# Biquadratic exchange from exchange striction

## Question

The magnetostriction of EuTe is modelled by one isolated pair of Eu spins. Stretching the bond by $u$ changes the exchange between the spins and costs elastic energy.

- (a) Eliminate $u$ by minimising the energy of classical spins. Find the spin energy that remains and the displacement. *[5 marks]*
- (b) Obtain the same coupling for quantum spins on a vibrating bond, without minimising anything. *[7 marks]*
- (c) State what each route assumes, and where the two results differ. *[4 marks]*
- (d) Find the level intervals of the pair. *[3 marks]*
- (e) Find how the bond length changes when a magnetic field turns antiparallel spins parallel. *[6 marks]*

**Conventions.** The spins $\mathbf S_1,\mathbf S_2$ are dimensionless, with the same quantum number $S$. Write $X=\mathbf S_1\cdot\mathbf S_2$. The exchange energy is $J(u)X$, counted once for the pair, so that $J>0$ favours antiparallel spins. The stretch $u$ is measured from the bond length $r_0$ that the pair would have without exchange, and $u>0$ is an elongation. The elastic energy is $\tfrac12\kappa u^2$ with $\kappa>0$. The exchange is taken as linear in the stretch,

$$J(u)=J_0+J'u,\qquad J'=\left.\frac{dJ}{du}\right|_{u=0}.$$

**Parameters.** All values of the pair are assumed, and the numerical results belong to this model: $S=$ 3.5, $J_0=$ 0.04 meV, $J'=$ −0.2 meV/Å, $\kappa=$ 1 eV/Å², $r_0=$ 6.5 Å and a $g$-factor of 2.

## (a) First derivation: minimising over a static stretch

Treat the spins as vectors of length $S$ with an angle $\theta$ between them. Then $X=S^2\cos\theta$ is a number, and the energy is

$$E(u)=J_0X+J'uX+\tfrac12\kappa u^2 .$$

Hold the spin directions fixed and vary $u$. The derivative is

$$\frac{dE}{du}=J'X+\kappa u .$$

It vanishes at

$$\boxed{u^*=-\frac{J'}{\kappa}\,X}$$

Since $d^2E/du^2=\kappa>0$ and $E(u)$ is a parabola, this point is the global minimum. At the minimum the two terms that contain $u$ are

$$J'u^*X=-\frac{J'^2}{\kappa}X^2,\qquad \tfrac12\kappa u^{*2}=+\frac{J'^2}{2\kappa}X^2 .$$

The elastic cost takes back half of the exchange gain. What remains is

$$\boxed{E_{\rm eff}=J_0X-KX^2,\qquad K=\frac{J'^2}{2\kappa}}$$

The second term is the biquadratic exchange. Its coefficient contains $J'$ squared, so its sign does not depend on whether stretching strengthens or weakens the exchange.

**Preferred angle.** For classical spins the biquadratic term is $-KS^4\cos^2\theta$. For $J'\neq0$ it is lowest at $\theta=0$ and $\theta=\pi$, with equal values there, and highest at $\theta=\pi/2$. It therefore favours collinear spins without choosing between parallel and antiparallel. That choice is left to $J_0X$. The sum $J_0X-KX^2$ is a concave function of $X$, so its minimum on the interval $-S^2\le X\le S^2$ lies at an end of the interval. The ground state of the classical pair is thus collinear for either sign of $J_0$.

**Sign of the displacement.** For $J'<0$, parallel spins ($X>0$) lengthen the bond and antiparallel spins ($X<0$) shorten it. In both cases the bond moves so as to lower the exchange energy.

For the assumed parameters $K=$ 2.00 × 10⁻⁵ meV. Antiparallel spins give $u^*=$ −0.00245 Å.

## (b) Second derivation: force balance and the Hellmann–Feynman theorem

Now $\mathbf S_1,\mathbf S_2$ are spin operators, and $u$ is a quantum coordinate with momentum $p$ and reduced mass $M$:

$$H=\frac{p^2}{2M}+\tfrac12\kappa u^2+J_0X+J'uX,\qquad [u,p]=i\hbar .$$

**Step 1: spin sectors.** Let $F=0,1,\dots,2S$ be the quantum number of the total spin $\mathbf F=\mathbf S_1+\mathbf S_2$. From $\mathbf F^2=\mathbf S_1^2+\mathbf S_2^2+2X$ the eigenvalues of $X$ are

$$x_F=\tfrac12\left[F(F+1)-2S(S+1)\right].$$

The operator $X$ commutes with $u$ and $p$, hence with $H$. Each energy eigenstate can therefore be chosen with a definite $F$ and a definite component of $\mathbf F$. In such a sector $X$ acts as the number $x_F$, and the remaining problem is a particle in one dimension. Its bound levels are not degenerate, so they can be labelled $n=0,1,2,\dots$ in order of energy, and the labels persist when $J'$ is varied.

**Step 2: mean force.** From $[p,u]=-i\hbar$ and $[p,u^2]=-2i\hbar u$ it follows that

$$[p,H]=-i\hbar\,(\kappa u+J'X).$$

In a normalised eigenstate of energy $E$,

$$\langle pH-Hp\rangle=E\langle p\rangle-E\langle p\rangle=0 .$$

The mean force therefore vanishes, which gives

$$\langle u\rangle_{n,F}=-\frac{J'}{\kappa}\,x_F .$$

This mean stretch does not depend on $n$ or on $M$.

**Step 3: energy from the mean stretch.** By the Hellmann–Feynman theorem, the derivative of an energy level with respect to a parameter is the expectation value of the derivative of $H$. With $J'$ as the parameter, at fixed $J_0$ and $\kappa$,

$$\frac{\partial E_{n,F}}{\partial J'}=\langle uX\rangle=x_F\langle u\rangle_{n,F}=-\frac{J'}{\kappa}\,x_F^2 .$$

At $J'=0$ the bond is a free oscillator of frequency $\omega=\sqrt{\kappa/M}$, and the energy is $\hbar\omega(n+\tfrac12)+J_0x_F$. Integration from zero to $J'$ gives

$$E_{n,F}=\hbar\omega\left(n+\tfrac12\right)+J_0x_F-\frac{J'^2}{2\kappa}\,x_F^2 .$$

**Step 4: back to operators.** The vibrational part is the same for every $F$, and the spin part is the same for every $n$. The spin part is the spectrum of

$$\boxed{H_{\rm spin}=J_0\,\mathbf S_1\cdot\mathbf S_2-\frac{J'^2}{2\kappa}\left(\mathbf S_1\cdot\mathbf S_2\right)^2}$$

Because the energies are sums, the partition function is the product of an oscillator factor and ${\rm Tr}\,e^{-H_{\rm spin}/k_BT}$. The same $H_{\rm spin}$ thus governs the populations of the spin levels at every temperature $T$ within the model. Averaging Step 2 over any statistical mixture of these eigenstates gives

$$\boxed{\langle u\rangle=-\frac{J'}{\kappa}\,\langle\mathbf S_1\cdot\mathbf S_2\rangle}$$

**Spin one half.** For $S=\tfrac12$ the eigenvalues of $X$ are $-\tfrac34$ and $\tfrac14$, and both satisfy

$$X^2=\tfrac{3}{16}-\tfrac12X .$$

The striction term then shifts $J_0$ to $J_0+\tfrac12K$ and adds a constant. For $S\ge1$ the operator $X$ has at least three different eigenvalues. A quadratic function cannot agree with a linear one at three points, so the biquadratic term is then an independent coupling.

## (c) What each route assumes

**Both routes** assume one isolated bond, an exchange linear in $u$, a harmonic elastic energy with $\kappa>0$, and no spin coupling other than $J(u)X$.

**The first route** assumes in addition that

- the spins are classical vectors of fixed length, so that $X$ is a number;
- the bond is static and sits at the minimum of its energy for the given spin directions.

It needs no mass and no commutation relation.

**The second route** assumes in addition that

- spins and stretch obey quantum commutation relations, and spin operators commute with $u$ and $p$;
- the states are normalised eigenstates of $H$, or statistical mixtures of them.

It does not assume that the bond vibrates faster than the spins move. The property $[X,H]=0$ replaces such a condition.

**Where the results differ.** If a static $u$ is chosen to minimise the expectation value of the energy in a quantum spin state, the first route gives $-K\langle X\rangle^2$. The expectation value of the operator in the second route is $-K\langle X^2\rangle$. The second is lower by

$$K\left(\langle X^2\rangle-\langle X\rangle^2\right)\ge0 .$$

Take the product state with $S_{1z}=S$ and $S_{2z}=-S$ as an example, and write

$$X=S_{1z}S_{2z}+\tfrac12\left(S_1^+S_2^-+S_1^-S_2^+\right).$$

The first term multiplies the state by $-S^2$. The term $\tfrac12S_1^-S_2^+$ turns it into an orthogonal state with amplitude $\tfrac12\sqrt{2S}\sqrt{2S}=S$, and the remaining term gives zero. Hence $\langle X\rangle=-S^2$ and $\langle X^2\rangle=S^4+S^2$, and the difference is $KS^2$.

The preference for collinear spins also changes form. The quantum term lowers the singlet by $KS^2(S+1)^2$ and the state $F=2S$ by $KS^4$. The equality of antiparallel and parallel alignment therefore belongs to the classical limit, in which the ratio $(S+1)^2/S^2$ tends to 1.

## (d) Level intervals

Neighbouring eigenvalues of $X$ satisfy

$$x_F-x_{F-1}=F,\qquad x_F+x_{F-1}=F^2-2S(S+1).$$

At fixed $n$ the interval $\Delta_F=E_{n,F}-E_{n,F-1}$ is therefore

$$\frac{\Delta_F}{F}=J_0-K(x_F+x_{F-1})=J_0+K\left[2S(S+1)-F^2\right].$$

Without striction this ratio would be the same for all $F$. With striction it falls as $F$ grows:

| $F$ | $\Delta_F/F$ (meV) |
|---|---|
| 1 | 0.04061 |
| 4 | 0.04031 |
| 7 | 0.03965 |

Two different intervals determine the coefficient,

$$K=\frac{\Delta_F/F-\Delta_{F'}/F'}{F'^2-F^2}.$$

## (e) Magnetostriction in a field

Use the classical result of part (a) with $J_0>0$. Let $\mathbf S_1,\mathbf S_2$ point along the magnetic moments, so that the field energy is $-g\mu_B\mathbf B\cdot(\mathbf S_1+\mathbf S_2)$. For a given angle $\theta$ this energy is lowest when the sum of the spins lies along $\mathbf B$. The length of the sum is $2Sm$ with $m=\cos(\theta/2)$ and $0\le m\le1$. Since $\cos\theta=2m^2-1$,

$$E(m)=J_0S^2(2m^2-1)-KS^4(2m^2-1)^2-2g\mu_BBSm .$$

**Canting.** Setting $dE/dm=0$ and dividing by $2S$ gives

$$g\mu_BB=2Sm\left[J_0-2KS^2(2m^2-1)\right].$$

The bracket is $J(u^*)$, the exchange at the displaced bond length. For $J'\ne0$ it exceeds $J_0$ while $\theta>\pi/2$ and is smaller than $J_0$ once $\theta<\pi/2$. Striction thus resists the departure from antiparallel order and assists the approach to parallel order, as a preference for collinear spins requires.

**Stability.** The second derivative is

$$\frac{d^2E}{dm^2}=4S^2\left[J_0+2KS^2(1-6m^2)\right].$$

It is smallest at $m=1$, so it is positive for all $0\le m\le1$ if $J_0>10KS^2$. The assumed parameters satisfy this condition. The energy then has a single minimum, and $m$ grows continuously with the field up to $m=1$ at

$$B_s=\frac{2S\,(J_0-2KS^2)}{g\mu_B}.$$

Here $B_s=$ 2.39 T. Striction lowers the saturation field by the fraction $2KS^2/J_0=$ 0.0123.

**Length change.** Inserting $X=S^2(2m^2-1)$ in $u^*=-J'X/\kappa$ and subtracting the value at $m=0$ gives

$$\boxed{\Delta u=-\frac{2J'S^2}{\kappa}\,m^2}$$

The elongation is quadratic in the magnetisation of the pair. Its saturation value is twice the size of the displacement $u^*$ in the antiparallel state.

| $B$ (T) | $m$ | $\Delta u$ (Å) | $\Delta u/r_0$ |
|---|---|---|---|
| 1 | 0.410 | 8.24 × 10⁻⁴ | 1.27 × 10⁻⁴ |
| 2.39 | 1 | 0.00490 | 7.54 × 10⁻⁴ |

Both changes are positive because the assumed $J'$ is negative: the pair is shortest when its spins are antiparallel and lengthens as the field aligns them.

Compared with the assumed $J'=$ −0.2 meV/Å, the doubled value $J'=$ -0.4 meV/Å gives twice the elongation at saturation and a slightly lower saturation field. The plot shows $\Delta u$ against $B$ for both values, with $S=$ 3.5, $J_0=$ 0.04 meV, $\kappa=$ 1 eV/Å² and $g=$ 2 held fixed. Each curve rises from zero and stays constant once the spins are parallel.

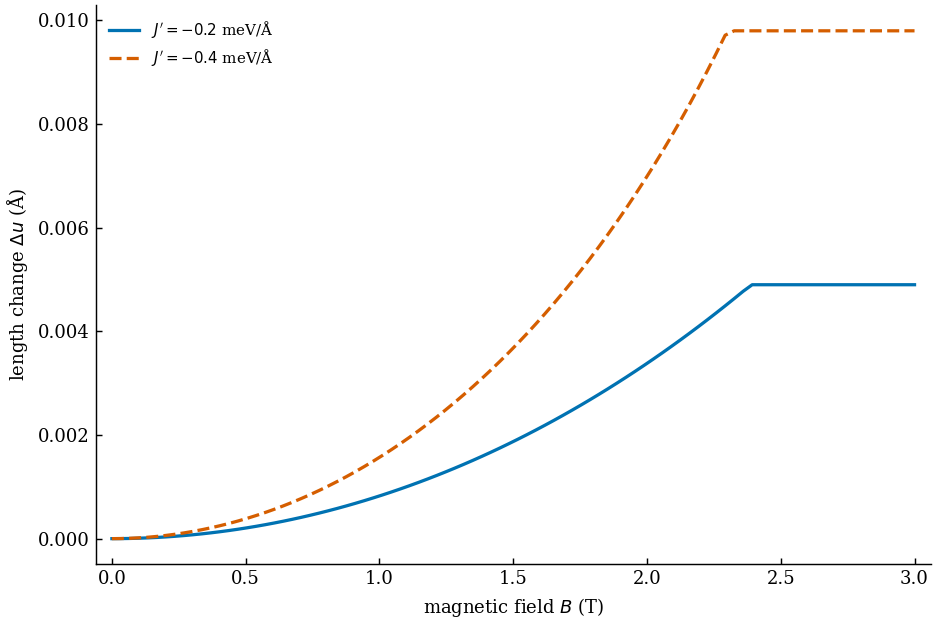

